\section*{Definitions}

A central atom has $N$ neighbours at positions $\mathbf r_i=r_i\mathbf u_i$, with $0<r_i\le R$ and unit vectors $\mathbf u_i$. The spherical harmonics $Y_{lm}$ are orthonormal and carry the Condon--Shortley phase. The functions $g_n(r)$, $n=0,1,2,\dots$, are real and continuous on $[0,R]$, $g_0=1$, and their linear span is dense in the continuous functions in the uniform norm; the powers $r^n$ are such a set. The neighbour density $\sum_i\delta(\mathbf r-\mathbf r_i)$ has the moments
\begin{equation}
c_{nlm}=\sum_{i=1}^{N} g_n(r_i)\,Y_{lm}(\mathbf u_i),\qquad
q_{lm}=\frac{c_{0lm}}{N}=\frac1N\sum_{i=1}^{N}Y_{lm}(\mathbf u_i).
\label{mom}
\end{equation}
The power spectrum, the Steinhardt values and the bispectrum are
\begin{equation}
p_{nn'l}=\frac{4\pi}{2l+1}\sum_m c_{nlm}^{*}c_{n'lm},\qquad
Q_l=\Bigl(\frac{4\pi}{2l+1}\sum_m|q_{lm}|^2\Bigr)^{1/2},
\label{defp}
\end{equation}
\begin{equation}
b_{l_1l_2l_3}=\sum_{m_1m_2m_3}
\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}
q_{l_1m_1}q_{l_2m_2}q_{l_3m_3}.
\label{defb}
\end{equation}
Radial indices are added to the bispectrum by replacing each $q_{lm}$ with a $c_{nlm}$.

\section*{Results}

\textbf{1. Pair form.} The quadratic invariants depend on distances and mutual angles:
\begin{equation}
p_{nn'l}=\sum_{i,j}g_n(r_i)g_{n'}(r_j)P_l(\mathbf u_i\cdot\mathbf u_j),\qquad
Q_l^2=\frac1{N^2}\sum_{i,j}P_l(\mathbf u_i\cdot\mathbf u_j).
\label{pair}
\end{equation}
Here $P_l$ is the Legendre polynomial, and the sums run over ordered pairs, $i=j$ included.

\textbf{2. Steinhardt values.} For even $l$ the ideal shells give the following table. The hcp shell has the axial ratio $\sqrt{8/3}$. The last row joins the first two bcc shells with equal weight for each neighbour.

\begin{center}
\begin{tabular}{lrlrr}
shell & $N$ & $Q_l^2$, even $l$ & $Q_4$ & $Q_6$\\
\hline
sc & 6 & $[1+2P_l(0)]/3$ & 0.764 & 0.354\\
fcc & 12 & $[1+4P_l(\frac12)+P_l(0)]/6$ & 0.191 & 0.575\\
hcp & 12 & $[3+14P_l(\frac12)+4P_l(0)+P_l(\frac13)+2P_l(\frac56)]/24$ & 0.097 & 0.485\\
icosahedral & 12 & $[1+5P_l(1/\sqrt5)]/6$ & 0 & 0.663\\
bcc & 8 & $[1+3P_l(\frac13)]/4$ & 0.509 & 0.629\\
bcc & 14 & $[7+12P_l(\frac13)+6P_l(0)+24P_l(1/\sqrt3)]/49$ & 0.036 & 0.511\\
\end{tabular}
\end{center}

\textbf{3. Content of the power spectrum.} Two neighbour sets have the same $p_{nn'l}$ for all $n,n',l$ if and only if they have the same multiset of triples $(r_i,r_j,\mathbf u_i\cdot\mathbf u_j)$ over ordered pairs.

\textbf{4. Incompleteness.} This multiset does not fix the neighbour set up to rotation and reflection. On one circle of radius $r$ about the central atom, the azimuths
\begin{equation}
A=\{0,\tfrac{\pi}{4},\tfrac{3\pi}{4},\pi\},\qquad
B=\{0,\tfrac{\pi}{4},\tfrac{\pi}{2},\tfrac{5\pi}{4}\}
\label{AB}
\end{equation}
define two incongruent sets with equal power spectra.

\textbf{5. Next invariant.} With the $c_{nlm}$ treated as independent variables, every rotation-invariant homogeneous polynomial of degree two is a linear combination of the $p_{nn'l}$, and every one of degree three is a linear combination of bispectrum components. The component $b_{112}$ separates $A$ from $B$.

\textbf{6. Tetragonal bcc lattice.} For cell edges $a,a,ta$ the 8 and 14 neighbours that derive from the first two cubic shells have
\begin{equation}
Q_2^{(8)}=|\eta|,\qquad Q_2^{(14)}=\tfrac47|\eta|,\qquad
\eta=\frac{t^2-1}{t^2+2}.
\label{tet}
\end{equation}

\section*{Proofs}

\textbf{Proof of 1.} The addition theorem of spherical harmonics is
\begin{equation}
P_l(\mathbf u\cdot\mathbf v)=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}^{*}(\mathbf u)Y_{lm}(\mathbf v).
\label{add}
\end{equation}
Inserting \eqref{mom} into \eqref{defp} gives a double sum over $i$ and $j$ in which the sum over $m$ has the form \eqref{add}. This yields the first part of \eqref{pair}. The choice $n=n'=0$ gives $p_{00l}=N^2Q_l^2$, which is the second part. Rotations and reflections preserve $r_i$ and $\mathbf u_i\cdot\mathbf u_j$, so they leave $p_{nn'l}$ and $Q_l$ unchanged.

\textbf{Proof of 2.} For even $l$, $P_l(-x)=P_l(x)$, so the count of each $|\mathbf u_i\cdot\mathbf u_j|$ suffices. In the sc, fcc, icosahedral and 8-neighbour bcc shells all neighbours are equivalent by symmetry, and one row of the pair sum, divided by $N$, gives $Q_l^2$.

\begin{itemize}
\item sc, directions $\langle100\rangle$: the cosines are $\pm1$ once each and $0$ four times.
\item fcc, directions $\langle110\rangle$: they are $\pm1$ once each, $\pm\frac12$ four times each and $0$ twice.
\item bcc, directions $\langle111\rangle$: they are $\pm1$ once each and $\pm\frac13$ three times each.
\item Icosahedron: the vertices are the cyclic permutations of $(0,\pm1,\pm\tau)$ with $\tau^2=\tau+1$. Different, non-opposite vertices have scalar products $\pm\tau$ and squared length $\tau+2$. Since $(\tau+2)^2=5\tau^2$, the cosines are $\pm1/\sqrt5$, five times each, besides $\pm1$ once each.
\end{itemize}

The hcp shell has six neighbours in the basal plane at azimuths $k\pi/3$. Three more lie above it and three below it, at height $\pm\sqrt{2/3}$ and at the common azimuths $\pi/6+2\pi k/3$, in units of the neighbour distance. A basal neighbour has the same cosine counts as in fcc. A neighbour above the plane has $1$ once, $\frac12$ four times, $-\frac12$ twice, $0$ twice, $-\frac13$ once and $-\frac56$ twice. The mean of the two row sums, divided by 12, is the hcp entry.

For 14 bcc neighbours, the pair sum consists of the sum within the eight $\langle111\rangle$ directions, the sum within the six $\langle100\rangle$ directions, and twice the 48 mixed pairs, whose cosines are $\pm1/\sqrt3$:
\begin{equation}
14^2\,\bigl(Q_l^{(14)}\bigr)^2=8^2\,\frac{1+3P_l(\frac13)}4+6^2\,\frac{1+2P_l(0)}3+96\,P_l\!\left(\tfrac1{\sqrt3}\right).
\label{fourteen}
\end{equation}
Division by $14^2$ gives the last row of the table.

At $l=4$ the two separate shells have $Q_4^2=\frac7{27}$ and $Q_4^2=\frac7{12}$, and the mixed term is $P_4(1/\sqrt3)=-\frac7{18}$. Its square equals the product of the other two numbers. Equality holds in the Cauchy--Schwarz inequality, so the vectors $q_{4m}$ of the two shells are antiparallel, and
\begin{equation}
14\,Q_4^{(14)}=6\sqrt{\tfrac7{12}}-8\sqrt{\tfrac7{27}} .
\label{cancel}
\end{equation}
The small $Q_4$ of the 14-neighbour set is thus a cancellation between its shells.

\textbf{Proof of 3.} Equation \eqref{pair} shows that equal multisets imply equal power spectra. For the converse, assign to each neighbour set the measure on $[0,R]^2\times[-1,1]$ that puts unit mass at $(r_i,r_j,\mathbf u_i\cdot\mathbf u_j)$ for every ordered pair. Then $p_{nn'l}$ is the integral of $g_n(r)g_{n'}(r')P_l(x)$ with this measure.

By the Weierstrass theorem, polynomials in $r,r',x$ are uniformly dense in the continuous functions on this compact domain. Each power of $r$ or $r'$ is a uniform limit of combinations of the $g_n$, and each power of $x$ is a finite combination of the $P_l$. Equal power spectra therefore give equal integrals of every continuous function. A continuous function that is 1 at a chosen point and 0 at all other points of the two finite supports reads off the multiplicity of that point. All multiplicities agree, so the multisets agree.

\textbf{Proof of 4.} Each set in \eqref{AB} has six unordered pairs of directions. In both sets the enclosed angles are $\pi/4$ twice, $\pi/2$ once, $3\pi/4$ twice and $\pi$ once. All radii equal $r$, so result 3 gives equal power spectra. In $A$ the two pairs at angle $\pi/4$ have no direction in common; in $B$ they share the direction at azimuth $\pi/4$. Rotations and reflections preserve angles and shared members, so none of them maps $A$ onto $B$.

\textbf{Proof of 5.} Let $V_l$ be the rotation representation of dimension $2l+1$, with matrices $D^l$ defined by $Y_{lm}(\mathcal R^{-1}\mathbf u)=\sum_{m'}D^l_{m'm}(\mathcal R)Y_{lm'}(\mathbf u)$. Turning all neighbours by $\mathcal R$ changes the moments to
\begin{equation}
c'_{nlm}=\sum_{m'}D^l_{m'm}(\mathcal R^{-1})\,c_{nlm'} .
\label{rot}
\end{equation}
The $3j$ symbols are the components of a rotation-invariant vector in $V_{l_1}\otimes V_{l_2}\otimes V_{l_3}$:
\begin{equation}
\sum_{m_1m_2m_3}D^{l_1}_{m_1'm_1}D^{l_2}_{m_2'm_2}D^{l_3}_{m_3'm_3}
\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}
=\begin{pmatrix}l_1&l_2&l_3\\m_1'&m_2'&m_3'\end{pmatrix}.
\label{inv3}
\end{equation}
Inserting \eqref{rot} into \eqref{defb} and applying \eqref{inv3} returns the original expression, so the bispectrum is invariant.

A homogeneous polynomial of degree $k$ corresponds to one symmetric $k$-linear form, and an invariant polynomial to an invariant form. The number of independent invariant forms on $V_{l_1}\times\dots\times V_{l_k}$ is the multiplicity of $V_0$ in the tensor product. The Clebsch--Gordan series
\begin{equation}
V_{l_1}\otimes V_{l_2}=\bigoplus_{L=|l_1-l_2|}^{l_1+l_2}V_L
\label{cg}
\end{equation}
contains $V_0$ once if $l_1=l_2$ and otherwise not at all. The corresponding form is $\sum_m(-1)^mc_{nlm}c_{n'l,-m}$. Because $Y_{lm}^*=(-1)^mY_{l,-m}$ and the $g_n$ are real, it equals $\sum_mc^*_{nlm}c_{n'lm}$ and is proportional to $p_{nn'l}$.

For three factors, $V_0$ appears once if $l_3$ occurs among the $L$ in \eqref{cg}, and otherwise not at all. The corresponding form is the $3j$ sum. This proves the statements on degrees two and three.

To evaluate $b_{112}$, consider the function
\begin{equation}
G(\mathbf u,\mathbf v,\mathbf w)=(\mathbf u\cdot\mathbf w)(\mathbf v\cdot\mathbf w)-\tfrac13\,\mathbf u\cdot\mathbf v .
\end{equation}
It is invariant, linear in $\mathbf u$ and in $\mathbf v$, and of pure degree $l=2$ in $\mathbf w$. The invariant in $V_1\otimes V_1\otimes V_2$ is unique up to a factor, so the $3j$ sum of $Y_{1m_1}(\mathbf u)Y_{1m_2}(\mathbf v)Y_{2m_3}(\mathbf w)$ equals $KG$. With all three vectors along $z$, $G=\frac23$ and $Y_{lm}=\delta_{m0}\sqrt{(2l+1)/4\pi}$, which gives
\begin{equation}
K=\frac32\begin{pmatrix}1&1&2\\0&0&0\end{pmatrix}\frac3{4\pi}\sqrt{\frac5{4\pi}}
=\frac{9}{8\pi\sqrt{6\pi}} .
\end{equation}
With $\mathbf s=\sum_i\mathbf u_i$ and $M=\sum_i\mathbf u_i\mathbf u_i^{T}$, summation over all triples of neighbours gives
\begin{equation}
b_{112}=\frac K{N^3}\Bigl(\mathbf s^{T}M\mathbf s-\frac N3\,\mathbf s^2\Bigr).
\label{b112}
\end{equation}
In the plane of the circle, set $A$ has $\mathbf s=(0,\sqrt2)$ and $M=\mathrm{diag}(3,1)$. Set $B$ has $\mathbf s=(1,1)$ and $M=\begin{pmatrix}2&1\\1&2\end{pmatrix}$. The bracket in \eqref{b112} is $-\frac23$ for $A$ and $\frac{10}3$ for $B$. The values of $b_{112}$ are −8.59 × 10⁻⁴ and 0.00430.

\textbf{Proof of 6.} Let $S=\frac1N\sum_i\mathbf u_i\mathbf u_i^{T}$, which has unit trace. Since $P_2(x)=\frac12(3x^2-1)$, equation \eqref{pair} gives
\begin{equation}
Q_2^2=\tfrac12\bigl(3\,\mathrm{tr}\,S^2-1\bigr)=\tfrac32\,\mathrm{tr}\,D^2,\qquad D=S-\tfrac13\mathbf 1 .
\label{q2}
\end{equation}
The eight neighbours lie along $(\pm1,\pm1,\pm t)$. Averaging over the signs removes the off-diagonal elements of $S$ and leaves
\begin{equation}
S=\frac{\mathrm{diag}(1,1,t^2)}{2+t^2},\qquad
D=\frac\eta3\,\mathrm{diag}(-1,-1,2).
\label{D}
\end{equation}
Hence $\mathrm{tr}\,D^2=\frac23\eta^2$ and $Q_2^{(8)}=|\eta|$. The six neighbours from the second cubic shell stay on the axes, so their $D$ vanishes. The average over 14 neighbours multiplies $D$ by $8/14=4/7$, which proves \eqref{tet}.

This last step, the reduction of $D$ by the six axial neighbours, is illustrated by plotting $Q_2^{(8)}$ and $Q_2^{(14)}$ from \eqref{tet} against the axial ratio $t$. Both curves fall to zero with a kink at the cubic lattice, $t=1$, and rise on either side of it, the curve for 14 neighbours always at $4/7$ of the height of the other.

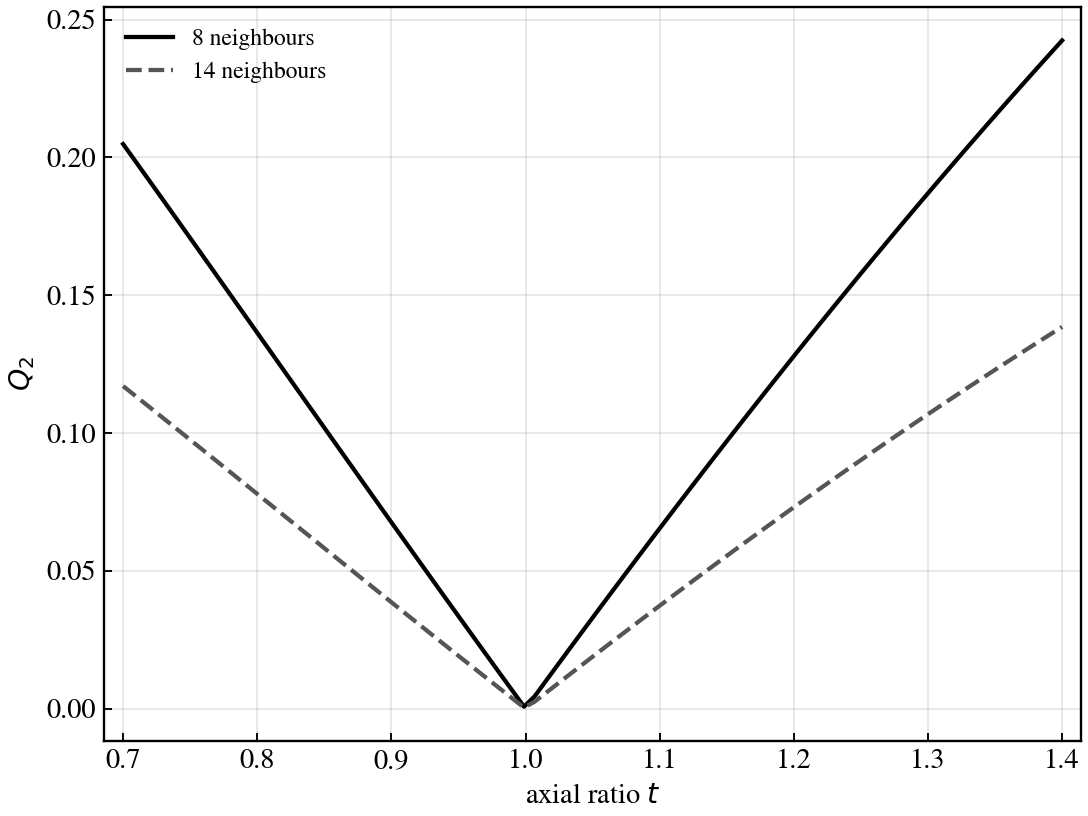

\section*{Illustration: bcc Fe under uniaxial stress}

A bcc Fe crystal carries a homogeneous tensile stress $\sigma$ of 1 GPa along $[001]$, with free side faces. Linear elasticity is assumed. The lattice has one atom per primitive cell, so all neighbour vectors are lattice vectors and follow the homogeneous strain. The compiled elastic constants at 300 K (Sha 2006) are $C_{11}=$ 232.2 GPa and $C_{12}=$ 135.6 GPa. Hooke's law reads
\begin{equation}
(C_{11}+C_{12})\varepsilon_1+C_{12}\varepsilon_3=0,\qquad
2C_{12}\varepsilon_1+C_{11}\varepsilon_3=\sigma ,
\end{equation}
where $\varepsilon_1$ is the strain along both transverse axes and $\varepsilon_3$ the strain along the stress. The solution is
\begin{equation}
\varepsilon_3=\frac{(C_{11}+C_{12})\,\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon_1=-\frac{C_{12}\,\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})},
\end{equation}
and the axial ratio is $t=(1+\varepsilon_3)/(1+\varepsilon_1)$. To first order, $\eta=\frac23(\varepsilon_3-\varepsilon_1)$, hence
\begin{equation}
Q_2^{(8)}\simeq\frac{2|\sigma|}{3(C_{11}-C_{12})},\qquad
Q_2^{(14)}\simeq\frac47\,Q_2^{(8)} .
\label{lin}
\end{equation}

The data give $t=$ 1.0104. Equation \eqref{tet} then gives $Q_2^{(8)}=$ 0.00691 for 8 neighbours and $Q_2^{(14)}=$ 0.00395 for 14; both vanish without stress. The linear formula \eqref{lin} gives 0.00690 for 8 neighbours and agrees with \eqref{tet} to within one per cent.

Reversing the sign of $\eta$ leaves $Q_2$ unchanged. The cubic invariant $\mathrm{tr}\,D^3=\frac29\eta^3$ of the eight neighbours changes sign. By the uniqueness shown in the proof of result 5, it is a nonzero multiple of $b_{222}$, so this bispectrum component distinguishes $t>1$ from $t<1$.